**Continuity relations for density and current response, and the Kubo conductivity**

**Premises and conventions**

Carriers of charge −e (e > 0), mass m and mean density n fill a volume V, in the limit V → ∞ at fixed n. The unperturbed Hamiltonian is

H₀ = Σ_l p_l²/(2m) + W + H_b.

W depends on positions alone. It contains the repulsion between carriers, a uniform neutralising charge and the coupling to a bath of neutral particles, whose kinetic energy is H_b. A uniform polarisable background of relative permittivity ε_b reduces the repulsion, whose Fourier transform is v_q = e²/(ε₀ ε_b q²). The equilibrium state is homogeneous and isotropic, and its statistical weights ρ_a do not increase with the energy E_a.

Fields vary as exp(iq·r − iωt), with q ≠ 0. Frequencies have Im ω > 0, so that perturbations vanish in the distant past; results for real ω are limits from above. With

n_q = Σ_l exp(−iq·r_l),
j_q = (1/2m) Σ_l [p_l exp(−iq·r_l) + exp(−iq·r_l) p_l],

the response function is

<<A;B>> = −(i/(ħV)) ∫₀^∞ dt exp(iωt) ⟨[A(t),B]⟩.

A potential energy v and a vector potential A enter through (p_l + a)²/(2m) + v, where a = eA. Define

χ_nn = <<n_q; n_−q>>,
χ_jn = <<j_q; n_−q>>,
χ_ij = (n/m) δ_ij + <<j_q,i; j_−q,j>>.

Isotropy gives Σ_j χ_ij q_j = χ_L q_i, which defines the longitudinal response χ_L.

**Statements**

(A) ω χ_nn = q·χ_jn.

(B) χ_nn = (q²/ω²) χ_L.

(C) Let P_nn be the density response to the total potential, external plus induced Hartree potential, and let P_L = ω² P_nn/q². The longitudinal conductivity, defined as the ratio of electric current density to total electric field, is

σ(q,ω) = i e² P_L(q,ω)/ω.

(D) Suppose that 1 + v_q χ_nn(q,0) > 0, that σ is continuous up to the real frequency axis, and that <<j_q,i; j_−q,j>> → 0 uniformly as |ω| → ∞ with Im ω ≥ 0. Then

∫₀^∞ Re σ(q,ω) dω = π n e²/(2m).

**Proof of (A): continuity**

W and H_b commute with n_q. For one carrier, [exp(−iq·r), p] = ħq exp(−iq·r). Applying this to each factor of p²/(2m) and summing over carriers gives

[n_q, H₀] = ħ q·j_q.

Heisenberg's equation therefore reads dn_q/dt = −i q·j_q. Under a scalar potential of amplitude v, which commutes with n_q, the same equation holds. The induced density and particle current have amplitudes n₁ = χ_nn v and j₁ = χ_jn v. Hence −iω n₁ = −i q·j₁, and division by −iv gives (A).

**Proof of (B): gauge invariance**

Multiply the wave function by exp[(i/ħ) Σ_l Λ(r_l,t)]. Since

exp(−iΛ/ħ) (p + a′) exp(iΛ/ħ) = p + a′ + ∇Λ,

Schrödinger's equation keeps its form when a′ = a − ∇Λ and v′ = v − ∂Λ/∂t. Start with a = 0 and remove v by choosing ∂Λ/∂t = v. For a plane wave,

Λ = iv/ω,
a′ = −iqΛ = q v/ω.

The phase vanishes in the distant past, so both descriptions start from the same equilibrium state. They also give the same density and, by the identity above, the same mean velocity, the velocity operator being p/m in the first and (p + a′)/m in the second.

In the second description the first-order perturbation is a′·j_−q exp(−iωt). The physical current is the sum of the response of j_q and the term n a′/m, so

j₁,i = Σ_j χ_ij a′_j = χ_L q_i v/ω.

Continuity then gives n₁ = q·j₁/ω = (q²/ω²) χ_L v, which is (B).

**Proof of (C): response to the total field**

The total potential energy is v_t = v + v_q n₁. Inserting n₁ = χ_nn v into n₁ = P_nn v_t yields

P_nn = χ_nn/(1 + v_q χ_nn).

The force on a carrier is −eE = −iq v_t, so the field component along q is E = iq v_t/e. By continuity the electric current density along q is

J = −e ω n₁/q = −e ω P_nn v_t/q.

Their ratio is

σ = J/E = i e² ω P_nn/q² = i e² P_L/ω.

**Proof of (D): causality and the sum rule**

*Spectral form.* Insert eigenstates of H₀ into χ_nn and integrate over time:

χ_nn(q,ω) = (1/V) Σ_ab (ρ_a − ρ_b) |⟨b|n_−q|a⟩|²/(ħω − E_b + E_a).

Exchange of a and b, together with isotropy, makes the spectral weight S(E) at E = E_b − E_a odd in E. The ordering of the ρ_a makes S(E) ≥ 0 for E > 0. Combining E with −E gives

χ_nn(q,ω) = −∫₀^∞ dE 2E S(E)/(E² − ħ²ω²).

*No poles above the real axis.* Let D(ω) = 1 + v_q χ_nn(q,ω). If ω² is not real, all contributions to Im χ_nn have the same sign, so D ≠ 0 (for S = 0, D = 1). In the upper half-plane this leaves ω = iy with y > 0. There the denominator is E² + ħ²y², so χ_nn does not decrease as y grows, and D(iy) ≥ D(0) > 0. Thus P_nn is analytic for Im ω > 0. Since P_nn(q,0) is finite, σ = i e² ω P_nn/q² has no pole at ω = 0.

The condition on D(0) matters: if D(0) is finite and negative, D(iy) rises continuously to 1 and crosses zero. At that crossing χ_nn = −1/v_q, so P_nn has a pole in the upper half-plane and the contour argument below does not apply.

*High frequency.* By the stated premise χ_L → n/m. Statement (B) then gives χ_nn → 0, hence D → 1 and P_L = χ_L/D → n/m. Therefore ωσ → i n e²/m.

*Contour.* Close the real interval from −Ω to Ω by the upper semicircle ω = Ω exp(iθ), on which dω = iω dθ. As Ω → ∞ the semicircle contributes

∫₀^π (i n e²/m) i dθ = −π n e²/m.

Cauchy's theorem makes the complete contour integral zero, so the integral of σ along the real axis is π n e²/m. The spectral form implies σ(q,−ω) = σ(q,ω)* for real ω. Re σ is therefore even, Im σ is odd, and half of the integral gives (D).

**Numerical illustration: a model conducting oxide with a near-infrared plasma edge**

Consider a model heavily doped oxide with assumed carrier density n = 10²¹ cm⁻³, assumed band mass m = 0.35 free-electron masses, assumed background permittivity ε_b = 4 and assumed relaxation time τ = 5 fs. In the limit q → 0 at fixed ω, the model assumes

P_L(0,ω) = (n/m) ω/(ω + i/τ).

Statement (C) gives

σ(0,ω) = (n e²/m) i/(ω + i/τ),
Re σ(0,ω) = (n e²/m) (1/τ)/(ω² + 1/τ²).

The integral of Re σ from 0 to ω is (n e²/m) arctan(ωτ). Its limit for ω → ∞ is π n e²/(2m), so this model obeys the sum rule at q = 0 by direct integration.

Adding the background displacement current to J defines the relative permittivity ε = ε_b + iσ/(ε₀ω). Its real part is

Re ε = ε_b − (n e²/(ε₀m))/(ω² + 1/τ²).

Define the plasma edge ω_e by Re ε = 0. Then

ω_e² = n e²/(ε₀ ε_b m) − 1/τ².

The model values give:

- edge energy: ħω_e = 0.984 eV;
- vacuum wavelength: 2πc/ω_e = 1260 nm, inside the interval from 800 nm to 2500 nm taken here as near infrared;
- static conductivity: σ(0,0) = n e²τ/m = 4030 S/cm;
- fraction of the sum-rule integral below the edge: (2/π) arctan(ω_eτ) = 0.915.

The remaining fraction, 0.0847, lies above the plasma edge. These values belong to the assumed model.

All three curves rise towards the same limit 1, but more slowly for a shorter relaxation time. They show the fraction (2/π) arctan(ωτ) of the sum-rule integral accumulated up to the photon energy ħω at q = 0, for τ = 2.5, 5 and 10 fs. The vertical line marks the plasma edge for τ = 5 fs, with n, m and ε_b at the model values.

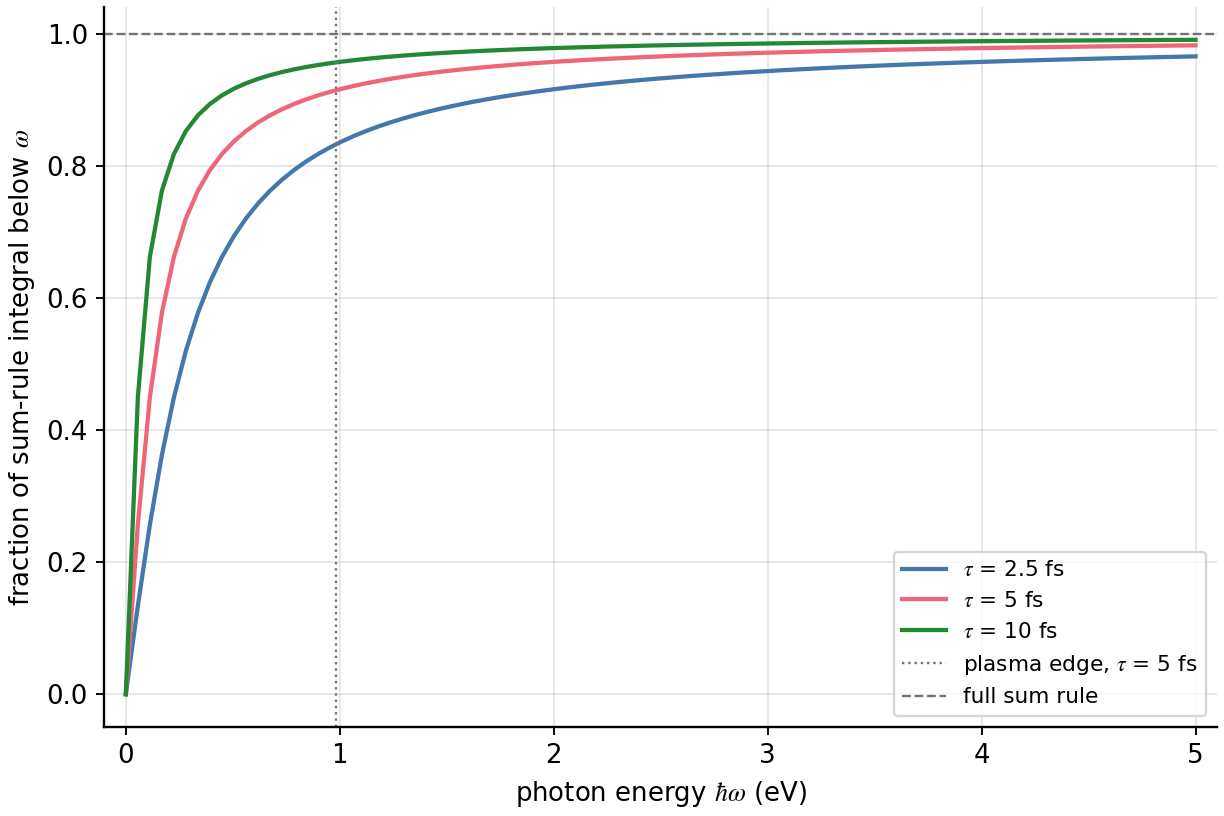

